# Slow tumbling at the outer extrema: diffusion or jumps?

**Student:** My nitroxide probe tumbles slowly in glycerol–water. Surely the lines broaden by $1/\tau_R$, whatever the molecular motion looks like?

**Lecturer:** That depends on the motion. Take a model probe with isotropic $g$ and an axial nitrogen hyperfine tensor, keep only the $S_zI_z$ coupling, and leave out other relaxation. The $m_I=+1$ line (taking its hyperfine shift as positive) then has angular frequency

$$\omega(\theta)=\omega_\perp+\Delta\cos^2\theta,\qquad \Delta=\omega_\parallel-\omega_\perp>0 .$$

In the form $\omega=\bar\omega+D_0P_2(\cos\theta)$ this means $\Delta=\tfrac32D_0$. For isotropic Brownian rotation with coefficient $D$, the transverse magnetization per orientation obeys

$$\partial_tM=i\omega(\theta)M+D\nabla^2M,\qquad \tau_R=\frac1{6D},$$

where $\tau_R$ is the rank-two correlation time. Widths are half widths in angular frequency.

## Dimensional analysis

**Student:** Two rates, $D$ and $\Delta$. Dimensions alone can't choose an exponent.

**Lecturer:** Right: they give a width $\Delta\,f(\Delta\tau_R)$. For slow diffusion, the local shape of $\omega(\theta)$ fixes the exponent. Let an angular spread $x$ cost a diffusion rate $D/x^2$.

- At a turning point the frequency changes by $\Delta x^2$. Balance gives $x\sim(D/\Delta)^{1/4}$ and a rate $\sim(D\Delta)^{1/2}$.
- On a slope $\omega'=d\omega/d\theta$ the change is $|\omega'|x$. Balance gives a rate $\sim D^{1/3}|\omega'|^{2/3}$.

So $T_2\propto\tau_R^{1/2}$ or $\tau_R^{1/3}$.

## Slow diffusion, $\Delta\tau_R\gg1$: turning points

**Student:** I want prefactors.

**Lecturer:** Near $\theta=0$, $\omega\simeq\omega_\parallel-\Delta r^2$, with $r=\theta$ the radius in a tangent plane. Write $M\propto e^{i\omega_\parallel t-\lambda t}\psi$:

$$(-D\nabla^2+i\Delta r^2)\psi=\lambda\psi .$$

This is a two-dimensional complex oscillator. Its lowest mode is a Gaussian with

$$\lambda=2\sqrt{iD\Delta}=(1+i)\Gamma,\qquad \Gamma=\sqrt{2D\Delta}=\sqrt{3DD_0}.$$

Width and inward shift both equal $\Gamma$. At $\theta=\pi/2$ one direction is confined and the curvature has the opposite sign, so $\lambda=\tfrac12(1-i)\Gamma$: half the width and half the shift, again inward.

**Student:** You flattened a sphere. What did that cost?

**Lecturer:** Put $x=\cos\theta$ and $\gamma^2=i\Delta/D$ with $\mathrm{Re}\,\gamma>0$. On the sphere,

$$(-\nabla^2+\gamma^2\sin^2\theta)\,e^{\gamma x}=2\gamma x\,e^{\gamma x}.$$

The operator is complex symmetric, so I use the quotient without complex conjugation. It is $2\gamma\coth2\gamma-1\to2\gamma-1$. The residual is of order one and the mode spacing is $4\gamma$, so the next term is of order $1/\gamma$. Multiplying by $D$,

$$\lambda_\parallel\simeq(1+i)\Gamma-D .$$

At the equator take $e^{-\beta x^2/2}$ with $\beta^2=-i\Delta/D$ and $\mathrm{Re}\,\beta>0$. The operator $-\nabla^2+\beta^2x^2$ multiplies it by $\beta(1-3x^2)+\beta^2x^4$. With $\langle x^2\rangle=1/(2\beta)$ and $\langle x^4\rangle=3/(4\beta^2)$,

$$\lambda_\perp\simeq\tfrac12(1-i)\Gamma-\tfrac34D .$$

Curvature trims the widths at order $D$ and leaves the shifts unchanged at that order.

**Student:** But I read an extremum off a derivative spectrum. I don't read an eigenvalue.

**Lecturer:** A fair objection, so sum the modes. With $\lambda=(1+i)\Gamma$ and $M=1$ at $t=0$, the local solution is

$$M=e^{i\omega_\parallel t}\,\mathrm{sech}(\lambda t)\exp\!\left[-\frac{\lambda r^2}{4D}\tanh\lambda t\right].$$

Integrating over both poles and dividing by $4\pi$ gives the edge signal

$$G_\parallel(t)=\frac{2D\,e^{i\omega_\parallel t}}{\lambda\sinh\lambda t}.$$

Let $I(\omega)=\pi^{-1}\mathrm{Re}\int_0^\infty G\,e^{-i\omega t}dt$ and $u=(\omega-\omega_\parallel)/\Gamma$. Expanding $1/\sinh\lambda t=2\sum_n e^{-(2n+1)\lambda t}$,

$$\frac{d^2I}{d\omega^2}=\frac{1}{8\pi\Delta\Gamma^2}\sum_{n=0}^{\infty}\mathrm{Re}\left[n+\tfrac12+\tfrac{(1+i)u}{4}\right]^{-3}.$$

The zero between $u=-1$ and $u=0$ is the extremum of the first derivative. It lies at $u=-c$ with $c=$ 0.741. Your extremum therefore moves inward by $c\,\Gamma$, less than the lowest mode does, with the same power law. The $m_I=-1$ line is the mirror image, so the outer separation shrinks by $2c\,\Gamma$.

## Slow diffusion: generic angles

**Student:** And where does the one-third power show up?

**Lecturer:** In a Hahn echo with pulse spacing $\tau$, read at $2\tau$. On a locally linear slope, an angular step at time $s$ enters the final phase with weight $\omega's$ before the refocusing pulse and $\omega'(2\tau-s)$ after it, up to a common sign. Angular steps have variance $2D\,ds$, so

$$E=\exp\!\left[-D\omega'^2\left(\int_0^\tau s^2ds+\int_\tau^{2\tau}(2\tau-s)^2ds\right)\right]=\exp\!\left[-\tfrac23D\omega'^2\tau^3\right].$$

The exponent reaches one at a total time $T_e=2\,[3/(2D\omega'^2)]^{1/3}\propto\tau_R^{1/3}$.

The first correction to the phase comes from the drift of the mean frequency, $\langle\omega\rangle_t\simeq\omega+Dt\nabla^2\omega$, and from the change of slope along the path. Let $\epsilon=+1$ before the refocusing pulse and $-1$ after it, and let $\xi(t)$ be the Gaussian angular displacement, with $\langle\xi(s)\xi(t)\rangle=2D\min(s,t)$. Then

$$C(t)=\Big\langle\xi(t)\int_0^{2\tau}\epsilon\,\xi\,ds\Big\rangle=\begin{cases}-Dt^2,&t<\tau\\-D\left[2\tau^2-(2\tau-t)^2\right],&t>\tau.\end{cases}$$

Weighting the paths by their linear phase factor $\exp(i\omega'\int\epsilon\,\xi\,ds)$ lowers the mean of $\xi^2$ by $\omega'^2C^2$. With the curvature term $\tfrac12\omega''\xi^2$ of the frequency, the added phase is

$$\int_0^{2\tau}\epsilon\left[Dt\nabla^2\omega-\tfrac12\omega''\omega'^2C^2\right]dt=-D\tau^2\nabla^2\omega+\tfrac43D^2\omega'^2\omega''\tau^5,$$

where $\nabla^2\omega=\Delta(2-6\cos^2\theta)$. At $\tau=T_e/2$ both terms scale as $(D/\Delta)^{1/3}$ for fixed $\theta$ with $\omega'\neq0$, so the correction vanishes in the rigid limit.

**Student:** The slope vanishes at the pole. Does your $T_e$ become infinite there?

**Lecturer:** The oscillator takes over first. Near the pole $|\omega'|\simeq2\Delta\theta$. Setting $T_e=1/\Gamma$ gives the crossover angle

$$\theta_*=\left(6\sqrt2\right)^{1/2}\left(\frac D\Delta\right)^{1/4}.$$

## Large jumps

**Student:** So when is my $1/\tau_R$ right?

**Lecturer:** When each jump, at rate $k=1/\tau_R$, lands on a random orientation. Then $\partial_tM=i\omega M-k(M-\langle M\rangle)$, and the transformed mean is

$$\frac{g}{1-kg},\qquad g=\int_0^1\frac{dx}{k+i[\omega-\omega(x)]}.$$

For $k\ll\Delta$ the leading term $g$ turns the edge step into a Lorentzian derivative of width $k$, centred at $\omega_\parallel$. Hence $T_2=\tau_R$ and there is no leading shift. The first correction multiplies $g$ by $1+kg$, where at the edge

$$kg\simeq\frac{k}{2i\Delta}\ln\frac{4i\Delta}{k}.$$

## Fast motion and the crossovers

**Student:** If I warm the sample, do the two models still differ?

**Lecturer:** For $\Delta\tau_R\ll1$ they share their leading width. The variance of $\Delta\cos^2\theta$ is $\tfrac4{45}\Delta^2$ and its correlation time is $\tau_R$ in both models. Second-order perturbation theory gives one line at $\omega_\perp+\Delta/3$ with width $\tfrac4{45}\Delta^2\tau_R$.

Since $\Gamma=\sqrt{\Delta/(3\tau_R)}$, equating asymptotes gives two crossovers:

- Slow to fast diffusion: $\Delta\tau_R=\left(\frac{45}{4\sqrt3}\right)^{2/3}=$ 3.48.
- Diffusive edge width equal to the slow-jump width: $\Delta\tau_R=3$. Above this value $\Gamma$ is the larger.

## Numbers for the model probe

**Student:** Now my outer extrema, please.

**Lecturer:** I assume $\Delta/2\pi=$ 80 MHz and choose three correlation times. The entries are the leading slow-motion results, divided by $2\pi$.

| $\tau_R$ (ns) | Mode width $\Gamma$ (MHz) | Inward shift $c\,\Gamma$ (MHz) | Jump width $1/\tau_R$ (MHz) |
|---|---|---|---|
| 100 | 6.51 | 4.83 | 1.59 |
| 1000 | 2.06 | 1.53 | 0.159 |
| 10000 | 0.651 | 0.483 | 0.0159 |

For the middle row, the curvature correction to the polar mode width is a fraction $D/\Gamma=$ 0.0129. The crossover angle is 22.5 degrees. At $\theta=\pi/4$, where $|\omega'|=\Delta$, the echo time is $T_e=$ 65.8 ns, against $1/\Gamma=$ 77.3 ns for the polar mode.

**Student:** Then one spectrum can't tell me the mechanism, because I could adjust $\tau_R$ to fit the width.

**Lecturer:** Use the shift too. In these models diffusion moves the extremum by an amount proportional to $\Gamma$, while jumps broaden it without a leading shift. Or vary the viscosity $\eta$: if the Stokes–Einstein–Debye relation $\tau_R\propto\eta/T$ holds with a fixed probe volume and $\Delta$ stays constant, the diffusive width and shift follow $(T/\eta)^{1/2}$, and the jump width follows $T/\eta$.

Diffusion moves the outer extremum inward by 0.741 $\Gamma$, whereas jumps that give a similar width leave it at $\omega_\parallel$. The plot shows the leading slow-motion first derivative at the polar edge for both models, with $\Gamma$ fixed by the diffusive motion and the jump rate set to $1/\tau_R=\Gamma/2$, so the two correlation times differ. The shapes differ as well: the jump line is symmetric, while the diffusive one changes sign on its inner side.

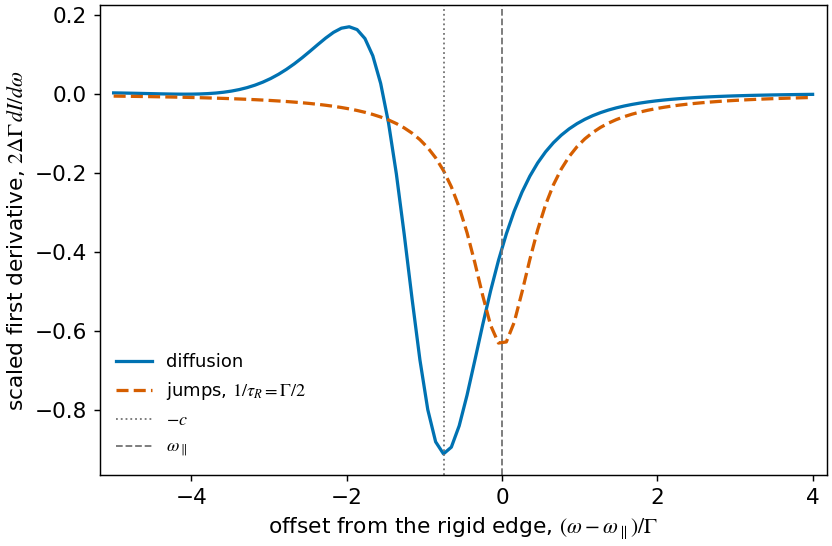

